\section{Diagonal separatrix and impulse charge of a symmetric latch}

A latch has two nodes with voltages $V_1$ and $V_2$. It flips when a disturbance carries it from the set of states that settle with $V_1>V_2$ into the set that settle with $V_1<V_2$. For two identical inverters with equal node capacitances the boundary between these sets is the line $V_1=V_2$, and this fixes the charge that an instantaneous strike must move.

\subsection{Premises and conventions}

\begin{enumerate}
\item Inverter A drives node 1 and has node 2 as its input. Inverter B drives node 2 and has node 1 as its input. The inverters are identical, and the access transistors carry no current.
\item Each node has a constant capacitance $C$ to fixed potentials. There is no capacitance between the nodes.
\item A strike is instantaneous: it moves a charge before the inverters deliver any. The charge $Q>0$ is the magnitude of the positive charge withdrawn from the high node.
\item The n-channel and p-channel transistors are matched and work below threshold, with slope factor $n\ge 1$ and current scale $I_0$. With $U_T=k_BT/q$, where $q$ is the elementary charge, an inverter with input $V_{\rm in}$ and output $V_{\rm out}$ has the pull-up and pull-down currents
\begin{align}
I_p&=I_0\,e^{(V_{dd}-V_{\rm in})/(nU_T)}\left[1-e^{-(V_{dd}-V_{\rm out})/U_T}\right],\\
I_n&=I_0\,e^{V_{\rm in}/(nU_T)}\left[1-e^{-V_{\rm out}/U_T}\right].
\end{align}
These laws are used for all node voltages, including those outside the interval from $0$ to $V_{dd}$. Junction currents are omitted.
\end{enumerate}

\subsection{The diagonal cannot be crossed}

This step needs premises 1 and 2 and a continuously differentiable output current $J(V_{\rm in},V_{\rm out})$, counted positive into the node. The node equations are
\begin{equation}
C\frac{dV_1}{dt}=J(V_2,V_1),\qquad C\frac{dV_2}{dt}=J(V_1,V_2).
\end{equation}
Suppose that $V_1=V_2=v_0$ at some instant. Let $v(t)$ solve $C\,dv/dt=J(v,v)$ with $v=v_0$ at that instant. Then $V_1=V_2=v(t)$ satisfies both node equations. Solutions are unique because $J$ is continuously differentiable, so this is the solution through that point, and it lies on the diagonal both before and after the instant. A trajectory that starts off the diagonal therefore never reaches it in finite time, and the sign of $V_1-V_2$ is preserved between strikes.

It remains to show that every state on one side settles at the same stored state. This uses premise 4.

\subsection{Sum and difference coordinates}

Measure voltages from midsupply in units of $U_T$, and scale time:
\begin{equation}
V_1=\frac{V_{dd}}{2}+U_Tx,\quad V_2=\frac{V_{dd}}{2}+U_Ty,\quad w=\frac{V_{dd}}{2U_T},\quad \tau=\frac{I_0e^{w/n}}{CU_T}\,t .
\end{equation}
Substituting $J=I_p-I_n$ and dividing by $I_0e^{w/n}$ gives
\begin{align}
\frac{dx}{d\tau}&=e^{-y/n}\left(1-e^{x-w}\right)-e^{y/n}\left(1-e^{-x-w}\right)\nonumber\\
&=-2\sinh\frac{y}{n}-2e^{-w}\sinh\left(x-\frac{y}{n}\right).
\end{align}
The equation for $dy/d\tau$ follows by exchanging $x$ and $y$. Now define
\begin{equation}
s=\frac{x+y}{2},\qquad d=\frac{x-y}{2}.
\end{equation}
Half the sum and half the difference of the two equations, with the addition formulas for $\sinh$, are
\begin{align}
\frac{ds}{d\tau}&=-2\left[\sinh\frac{s}{n}\cosh\frac{d}{n}+e^{-w}\sinh\left(\left(1-\tfrac1n\right)s\right)\cosh\left(\left(1+\tfrac1n\right)d\right)\right],\\
\frac{dd}{d\tau}&=2\left[\cosh\frac{s}{n}\sinh\frac{d}{n}-e^{-w}\cosh\left(\left(1-\tfrac1n\right)s\right)\sinh\left(\left(1+\tfrac1n\right)d\right)\right].
\end{align}

\subsection{The sum decays}

Let $s>0$. Since $n\ge1$, the second term in the bracket for $ds/d\tau$ is nonnegative. With $\cosh(d/n)\ge1$ and $\sinh(s/n)\ge s/n$,
\begin{equation}
\frac{ds}{d\tau}\le-\frac{2}{n}\,s .
\end{equation}
The equation is odd in $s$, so the same bound holds for $|s|$ when $s<0$. Hence $|s(\tau)|\le|s(0)|e^{-2\tau/n}$, and $s\to0$ for every initial state.

\subsection{The difference settles}

For $d>0$ write the difference equation as
\begin{equation}
\frac{dd}{d\tau}=2\sinh\frac{d}{n}\left[\cosh\frac{s}{n}-e^{-w}\cosh\left(\left(1-\tfrac1n\right)s\right)R(d)\right],
\end{equation}
\begin{equation}
R(d)=\frac{\sinh\left((1+1/n)d\right)}{\sinh(d/n)} .
\end{equation}
The function $R$ is strictly increasing. Its logarithmic derivative, multiplied by $d$, is $z_1\coth z_1-z_2\coth z_2$ with $z_1=(1+1/n)d>z_2=d/n$, and
\begin{equation}
\frac{d}{dz}\left(z\coth z\right)=\frac{\sinh 2z-2z}{2\sinh^2z}>0\qquad(z>0).
\end{equation}
Moreover $R\to n+1$ as $d\to0$, and $R\to\infty$ as $d\to\infty$. Thus, if
\begin{equation}
e^{w}>1+n,\qquad\text{that is}\qquad V_{dd}>2U_T\ln(1+n),
\end{equation}
there is one positive number $d_*$ with
\begin{equation}
R(d_*)=e^{w}.
\end{equation}
This condition on the supply is assumed from here on.

First, $d$ stays bounded. Because $|s|\le|s(0)|$, the bracket is at most $\cosh(s(0)/n)-e^{-w}R(d)$, which is negative for sufficiently large $d$. The solution therefore exists for all later times.

Next, choose any $\delta$ with $0<\delta<d_*$, and set
\begin{equation}
a=1-e^{-w}R(d_*-\delta)>0,\qquad b=e^{-w}R(d_*+\delta)-1>0 .
\end{equation}
Since $s\to0$, there is a time after which both
\begin{equation}
\cosh\left(\left(1-\tfrac1n\right)s\right)(1-a)\le1-\frac a2,\qquad \cosh\frac sn\le1+\frac b2 .
\end{equation}
After that time there are two cases outside the interval around $d_*$:
\begin{itemize}
\item For $0<d\le d_*-\delta$ the bracket is at least $a/2$, so $dd/d\tau\ge a\sinh(d/n)\ge ad/n$. The difference grows at least exponentially and leaves this range.
\item For $d\ge d_*+\delta$ the bracket is at most $-b/2$, so $dd/d\tau\le-b\sinh(d/n)$. The difference falls at a rate bounded away from zero and leaves this range.
\end{itemize}
The signs at the two ends prevent a return. As $\delta$ can be arbitrarily small, $d\to d_*$. The difference equation is odd in $d$, so every state with $d<0$ has $d\to-d_*$. A state with $d=0$ keeps $d=0$ and approaches $s=0$, the metastable point $V_1=V_2=V_{dd}/2$.

The two basins are therefore the half-planes $V_1>V_2$ and $V_1<V_2$, and the diagonal is their common boundary. The stored levels are
\begin{equation}
V_H=\frac{V_{dd}}2+U_Td_*,\qquad V_L=\frac{V_{dd}}2-U_Td_* .
\end{equation}
They lie inside the rails, because
\begin{equation}
\sinh\left(\left(1+\tfrac1n\right)w\right)-e^w\sinh\frac wn=e^{-w/n}\sinh w>0
\end{equation}
means $R(w)>e^w=R(d_*)$, and hence $d_*<w$.

\subsection{The impulse charge}

Let the latch be at $(V_1,V_2)$ with $V_1>V_2$. Withdrawing $Q$ from node 1 gives
\begin{equation}
V_1\longrightarrow V_1-\frac QC,\qquad V_2\longrightarrow V_2 .
\end{equation}
The new state lies in the other basin if and only if $V_1-Q/C<V_2$. The latch flips exactly when
\begin{equation}
Q>Q_c=C\,(V_1-V_2).
\end{equation}
Two starting states give
\begin{equation}
Q_c=CV_{dd}\quad\text{from }(V_{dd},0),\qquad Q_c=C(V_H-V_L)=2CU_Td_*\quad\text{from }(V_H,V_L).
\end{equation}
The second value is smaller than the first because $d_*<w$. At $Q=Q_c$ the state lands on the diagonal and approaches the metastable point, so the inequality is strict.

A charge $CV_{dd}/2$ withdrawn from node 1 at $(V_{dd},0)$ leads to $(V_{dd}/2,0)$. This point still has $V_1>V_2$, and the latch recovers. To see where the half charge does belong, let a strike withdraw $Q_1$ from node 1 and deliver $Q_2$ to node 2. The difference then falls by $(Q_1+Q_2)/C$, and the latch flips when
\begin{equation}
Q_1+Q_2>C(V_1-V_2).
\end{equation}
From $(V_{dd},0)$ with $Q_1=Q_2$, each node must receive a disturbance larger than $CV_{dd}/2$. With $Q_1=0$, the same formula shows that a charge delivered to the low node alone has the threshold $Q_c$.

\subsection{Illustration: a subthreshold SRAM cell}

Consider a model cell that holds its state at $V_{dd}=$ 0.3 V and $T=$ 300 K. The assumed parameters are a slope factor $n=$ 1.4 and a node capacitance $C=$ 1 fF. Then $U_T=$ 25.9 mV and $w=$ 5.80. The condition for two stored states holds, since $e^w=$ 331 exceeds $1+n=$ 2.40.

Solving $R(d_*)=e^w$ gives $d_*=$ 5.8020. The high level lies 0.00650 mV below the supply, and by symmetry the low level lies equally far above ground. The charge thresholds are
\begin{itemize}
\item from $(V_{dd},0)$: $CV_{dd}=$ 0.30000 fC, or 1872 elementary charges;
\item from the stored state $(V_H,V_L)$: $C(V_H-V_L)=$ 0.29999 fC.
\end{itemize}

Now compare two strikes on the high node of the stored state. The first withdraws 0.25 fC. This is more than $CV_{dd}/2=$ 0.150 fC, and it takes node 1 to 50.0 mV, below midsupply. Node 1 is nevertheless above node 2, which is at 0.00650 mV. The current laws give a growing difference $V_1-V_2$ immediately after the strike, and the cell recovers.

The second strike withdraws 0.35 fC and takes node 1 to −50.0 mV. Node 1 is now below node 2, the difference $V_1-V_2$ becomes more negative immediately after the strike, and the cell flips.

How does the threshold charge of the stored state depart from $CV_{dd}$ when the supply is lowered? Both thresholds are plotted against $V_{dd}$, with $T=$ 300 K, $n=$ 1.4 and $C=$ 1 fF held fixed. They nearly coincide at the upper end of the range, but toward the limit of bistability, $2U_T\ln(1+n)=$ 45.3 mV, the threshold from $(V_H,V_L)$ falls toward zero while $CV_{dd}$ stays finite.

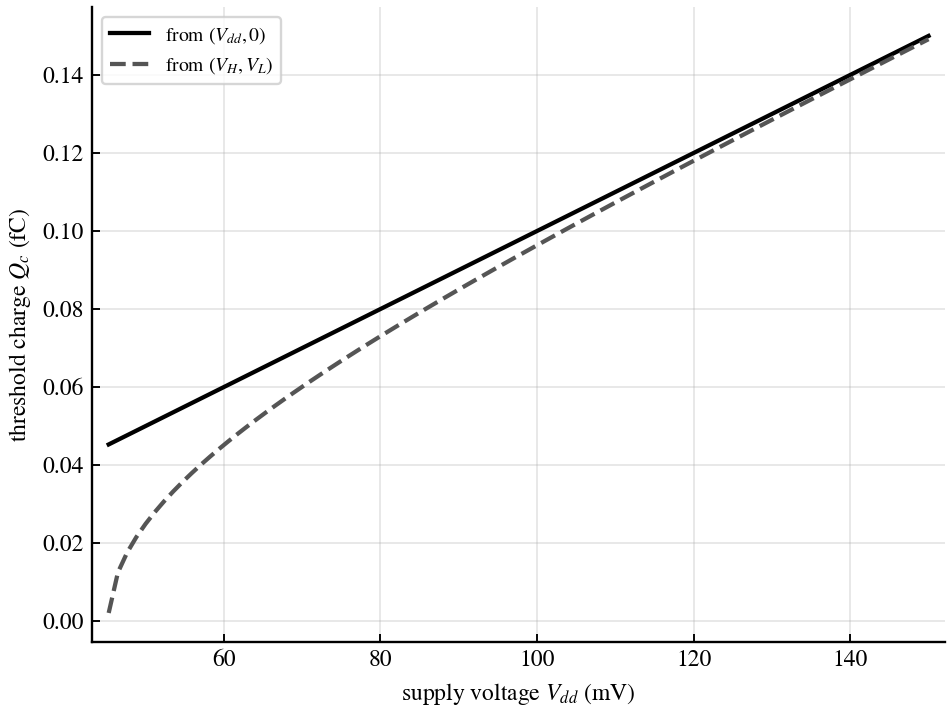

